You simulate a metal in imaginary time $\tau$ and need its dc conductivity $\sigma_{\rm dc}$ to within 10%. Impurities set a scattering rate $\Gamma$ that does not depend on temperature, expected to be near $0.02\,t$, where $t$ is the hopping energy ($\hbar=k_B=1$). Colder runs cost more, so the task is to **choose the highest safe temperature $T$**.

The current correlator $\Lambda(\tau)$ supplies two numbers at its midpoint, $\tau=1/(2T)$:

- the estimate $\sigma_{\rm est}=\Lambda/(\pi T^2)$, which averages the conductivity over a frequency window several $T$ wide and so flattens a narrow peak;
- the curvature $C=\Lambda''/(2\pi^2T^2\Lambda)$, which senses the tail of that peak.

Assume that $\sigma_{\rm est}$ has negligible statistical error and that $C$ is known to $\pm0.005$. The curves below are calculated for a single Drude peak, $\sigma(\omega)\propto\Gamma/(\omega^2+\Gamma^2)$. The design relies on that peak alone filling the window.

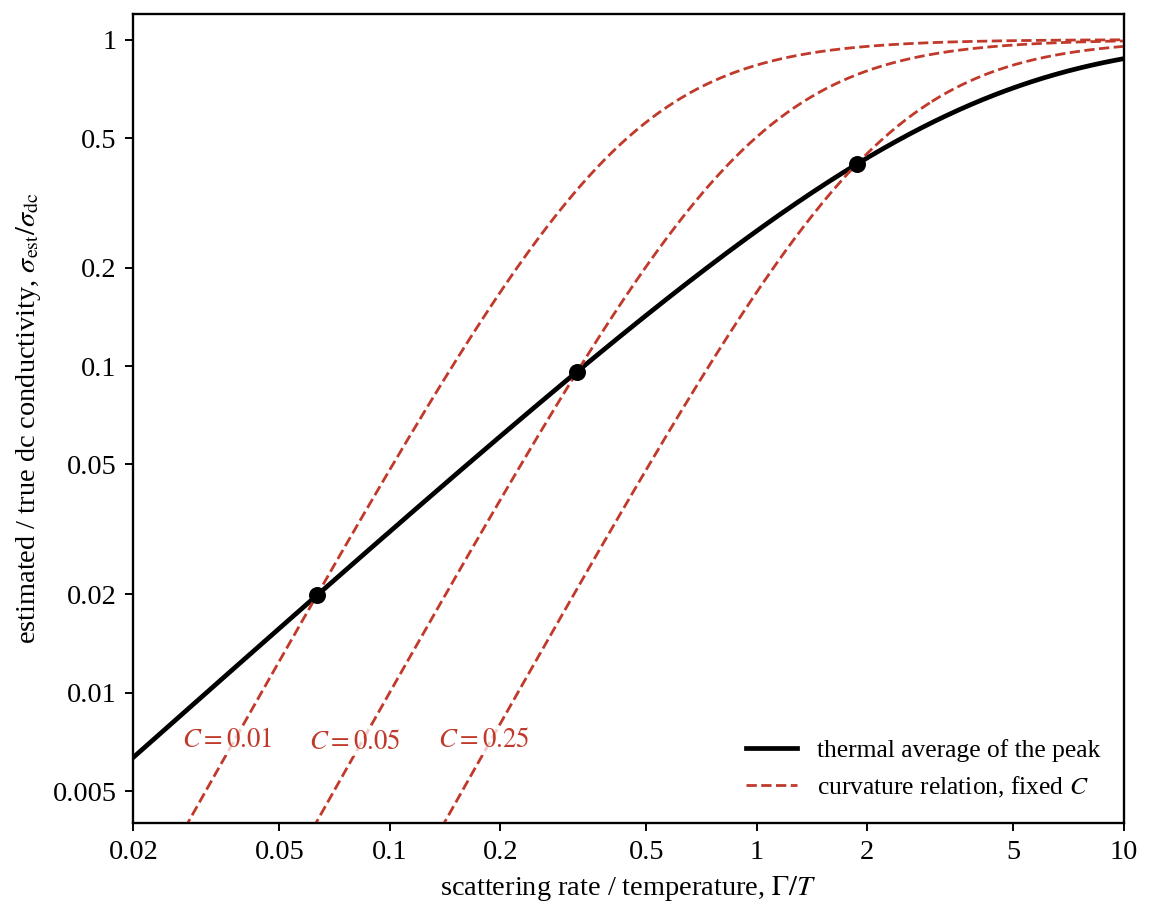

**Could you use the estimate as it stands?** Follow the black curve to the right edge. Even at $\Gamma/T=10$ it has not reached 0.9. An uncorrected estimate would therefore need a temperature below $0.002\,t$.

**Correct it instead.** A measured $C$ selects one red curve,

$$\frac{\sigma_{\rm est}}{\sigma_{\rm dc}}=\frac{(\Gamma/T)^2}{(\Gamma/T)^2+2\pi^2C}.$$

Its crossing with the black curve fixes both unknowns: $\Gamma/T$ on the horizontal axis, and on the vertical axis the ratio by which $\sigma_{\rm est}$ must be divided.

**How does an error in $C$ travel?** In the lower left, the black curve rises by one decade per decade and the red ones by two. There, black follows $\Gamma/(\pi T)$ and red follows $(\Gamma/T)^2/(2\pi^2C)$. Equating them gives

$$\frac{\Gamma}{T}\simeq2\pi C,\qquad \frac{\sigma_{\rm est}}{\sigma_{\rm dc}}\simeq2C.$$

So a small percentage error in $C$ becomes nearly the same percentage error in $\sigma_{\rm dc}$. Test the rule on the dots: the lowest one sits at a height of $2C$, the middle one slightly below it, and the top one clearly below, where the black curve bends.

**Find the limit.** An uncertainty of 0.005 is 10% of $C=0.05$, which is the middle red curve. Drop a vertical line from its dot to the axis. The value you read is the smallest acceptable $\Gamma/T$. Dividing $0.02\,t$ by it gives the hottest temperature allowed, a little above $0.06\,t$.

**Choose with a margin.** Take $T=0.04\,t$, which puts the expected rate at the tick $\Gamma/T=0.5$. Read the height of the black curve there and call it $R$. Solving the red relation for $C$,

$$C=\frac{(0.5)^2(1-R)}{2\pi^2R},$$

gives just under 0.08. The uncertainty of 0.005 is then between 6 and 7%, inside the 10% allowed. The remaining room also covers a poor guess of the rate: $\Gamma$ could be as low as about $0.013\,t$ before the run slides back to the middle dot.

**The choice is $T=0.04\,t$.** The correction multiplies $\sigma_{\rm est}$ by about seven, yet the run is more than 20 times hotter than the uncorrected method would permit. A large correction is acceptable here because its size is well determined.

**Now a new case.** A second metal has $\Gamma=T^2/t$, independent of frequency at each temperature. The target and the uncertainty in $C$ are unchanged. Which way should you move the temperature to gain margin, and where is the limit?

*Answer.* Now $\Gamma/T=T/t$, so the horizontal axis reads directly as temperature in units of $t$. The middle dot marks the *lowest* acceptable temperature, and margin is gained by heating. A run at $T=0.5\,t$ has the same margin in $C$ as your first design, provided the band is wide enough for the Drude form still to hold. Cooling moves the first metal to the right along the black curve and the second to the left.